Ion flux at the foot of a steep wall: a wrong attempt and its repair

1. Model and conventions

A long polysilicon line stands beside an open area during an HBr/Cl₂ etch. The coordinate x runs horizontally from the foot of the line into the open area, and z runs upward from the floor. The wall is a plane of height H, tilted by b from the vertical so that the line is wider at its base:

x = −z tan b,  0 ≤ z ≤ H.  (1)

Steeper means smaller b. Angles in formulas are in radians.

Premises:
• Ions arrive vertically with uniform flux J (ions per unit horizontal area and time, all species together).
• They fly straight, without collisions or deflection by charge.
• The wall reflects every ion specularly, without loss of energy. The floor and the flat top of the line reflect none.
• 0 < b < π/4, and the open area is so wide that reflected ions reach the floor without meeting another wall.
• The profile is held fixed while fluxes are counted.

The wall leans away from the open area and casts no shadow, so every floor point receives the direct flux J. Wanted: the extra flux ΔJ of reflected ions next to the foot. This extra flux drives the microtrench, a groove that etches faster than the open floor.

"Current" below means ions per unit time and per unit length of the line.

2. The attempt (WRONG)

Line A. The wall has slant length L = H/cos b and horizontal projection H tan b. It intercepts the current

I = J H tan b.  (2)

Line B. The flux per unit wall area is I/L = J sin b.

Line C. Reflection is lossless, so the floor next to the foot receives the same flux that leaves the wall: ΔJ = J sin b.

Line D. The local floor flux is J(1 + sin b), which tends to J as b → 0.

Wrong answer: a steeper wall removes the extra flux, and the floor beside a nearly vertical wall etches like the open floor.

3. The symptom: ions go missing

Find where the reflected ions land, then count them.

In (x, z) components the incident direction is d = (0, −1), and the outward unit normal of the wall is n = (cos b, sin b). Since d·n = −sin b, specular reflection gives

d′ = d − 2(d·n)n = (sin 2b, −cos 2b).  (3)

The reflected ion travels at 2b from the downward vertical, away from the line. It descends because b < π/4.

An ion reflected at height z starts from the point given by (1) and advances horizontally by z tan 2b while falling. It lands at

x = z(tan 2b − tan b) = z tan b/cos 2b,  (4)

where tan 2b − tan b = sin b/(cos 2b cos b) was used. Heights from 0 to H therefore map onto a strip that begins at the foot and has width

w = H tan b/cos 2b.  (5)

No reflected ion lands outside this strip. With the flux of line C, the strip would collect the current J w sin b. Compare with the current (2) that left the wall:

J w sin b/I = sin b/cos 2b.  (6)

Lossless reflection requires this ratio to be 1. Instead it tends to 0 as b → 0. The attempt assumes that no ion is lost, yet for a steep wall it fails to deliver nearly all of them.

The ratio (6) rises with b and passes through 1 at b = π/6, where sin b = cos 2b = 1/2. A spot check at that angle would miss the mistake. Below it the attempt destroys ions; above it the attempt creates them.

4. The faulty line

Lines A and B are right. Line C is the faulty one, and line D inherits the fault.

Lossless reflection conserves the current. A flux is a current divided by the width that receives it, and the wall and the strip have different widths. Line C in effect spreads I over a floor width L, which tends to H as b → 0. The ions actually land within the width w, which tends to 0.

The attempt follows the vanishing numerator of I/w and overlooks the vanishing denominator.

5. The mended derivation

A wall element between z and z + dz has horizontal projection tan b dz and intercepts

dI = J tan b dz.

By (4), these ions land on a floor element of width

dx = (tan b/cos 2b) dz.

The factor tan b cancels in the quotient:

ΔJ = dI/dx = J cos 2b,  0 < x < w.  (7)

The result does not depend on z, so the extra flux is uniform over the strip. The total floor flux is

j = J(1 + cos 2b) for 0 < x < w,
j = J for x > w.  (8)

Count check: ΔJ w = J H tan b = I. Every reflected ion is accounted for.

Second route: the incident and reflected beams both make the glancing angle b with the wall, so both have the transverse width L sin b. The reflected beam thus carries the flux J through a plane normal to itself. It meets the floor at 2b from the floor normal, and projection gives J cos 2b, as in (7).

Steep-wall limit, to leading orders in b:

I ≈ J H b,  w ≈ H b,  ΔJ ≈ J(1 − 2b²).  (9)

As the wall steepens, the strip narrows and its extra flux rises toward J. The local flux approaches 2J.

Two other quantities do vanish in this limit. At a fixed point x > 0, the extra flux drops to zero once w < x. Over a fixed cell 0 < x < a with a ≥ w, the mean extra flux is

⟨ΔJ⟩ = I/a = J H tan b/a,  (10)

which tends to 0 with b. A simulation cell wider than the strip therefore reports a falling extra flux while the value inside the strip is rising. At b = 0 itself the wall intercepts nothing and the strip has no width.

6. Size of the error for the polysilicon line

Take a model line with assumed values H = 200 nm, b = 3° and J = 10¹⁶ cm⁻² s⁻¹. All numbers below belong to this model.

The wall intercepts I = 1050 ions per second per nm of line. They land in a strip of width w = 10.5 nm, whereas line C in effect spreads them over L = 200 nm.

• Extra flux: wrong 0.0523 J, correct 0.9945 J. The attempt is too low by a factor of 19.0.
• Total local flux: wrong 1.052 J, correct 1.995 J. The attempt is too low by 47.2 %.
• Ion count: the attempt loses 94.7 % of the reflected current.

The error factor in the extra flux is cos 2b/sin b, which grows as 1/b for small b. At the same height H:

b | w (nm) | ΔJ/J, wrong | ΔJ/J, correct | error factor
10° | 37.5 | 0.174 | 0.9397 | 5.41
5° | 17.8 | 0.0872 | 0.9848 | 11.3
3° | 10.5 | 0.0523 | 0.9945 | 19.0
1° | 3.49 | 0.0175 | 0.9994 | 57.3

Down the table the wrong extra flux falls while the correct one rises: the attempt reverses the trend.

The correct extra flux ΔJ/J = cos 2b is compared in the figure with the attempt's sin b over the whole range 0 < b < π/4; neither curve depends on H or J. The curves cross only at b = π/6, where both equal 1/2 and a spot check would miss the mistake. Toward a vertical wall the correct curve rises to 1 while the wrong one falls to 0, and at the model line's b = 3° they already differ by a factor of 19.0.

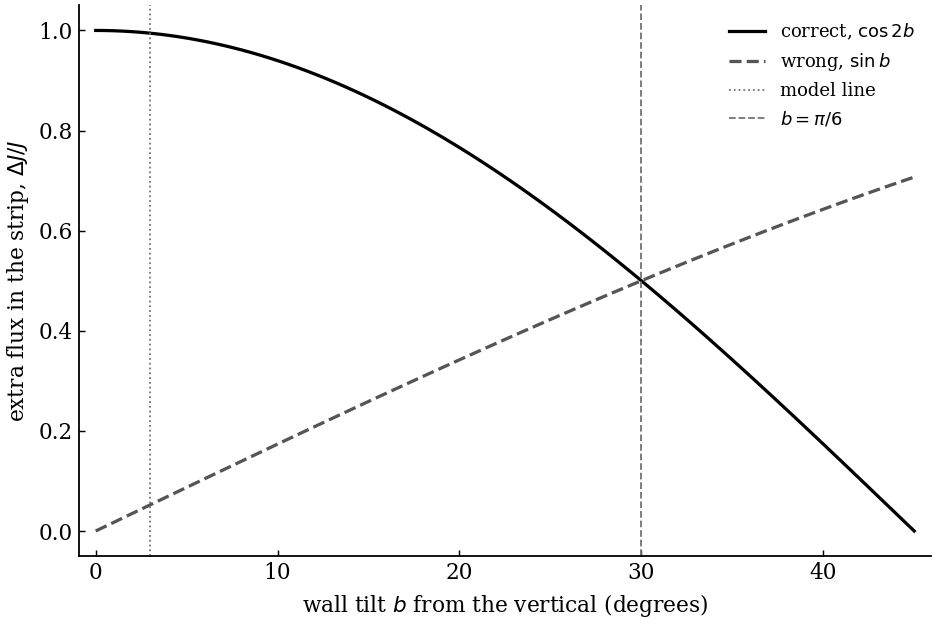

For an assumed cell width a = 20 nm, (10) gives a mean extra flux of 0.524 J at b = 3° and 0.175 J at b = 1°. This fall reflects the narrowing of the strip within the cell.

To convert flux into etch rate, let the floor be polysilicon with an assumed atom density N = 5 × 10²² cm⁻³. Assume a yield Y = 2 Si atoms per ion, independent of position and angle of incidence, and no etching without ions. The local rate on the starting profile is then v = Yj/N.

The open floor recedes at v₀ = YJ/N = 4 nm/s. By (8) the strip recedes at 7.98 nm/s, nearly twice as fast, against 4.21 nm/s in the attempt. Relative to the open floor, the microtrench starts to deepen at v₀ cos 2b = 3.98 nm/s, where the attempt predicts v₀ sin b = 0.209 nm/s.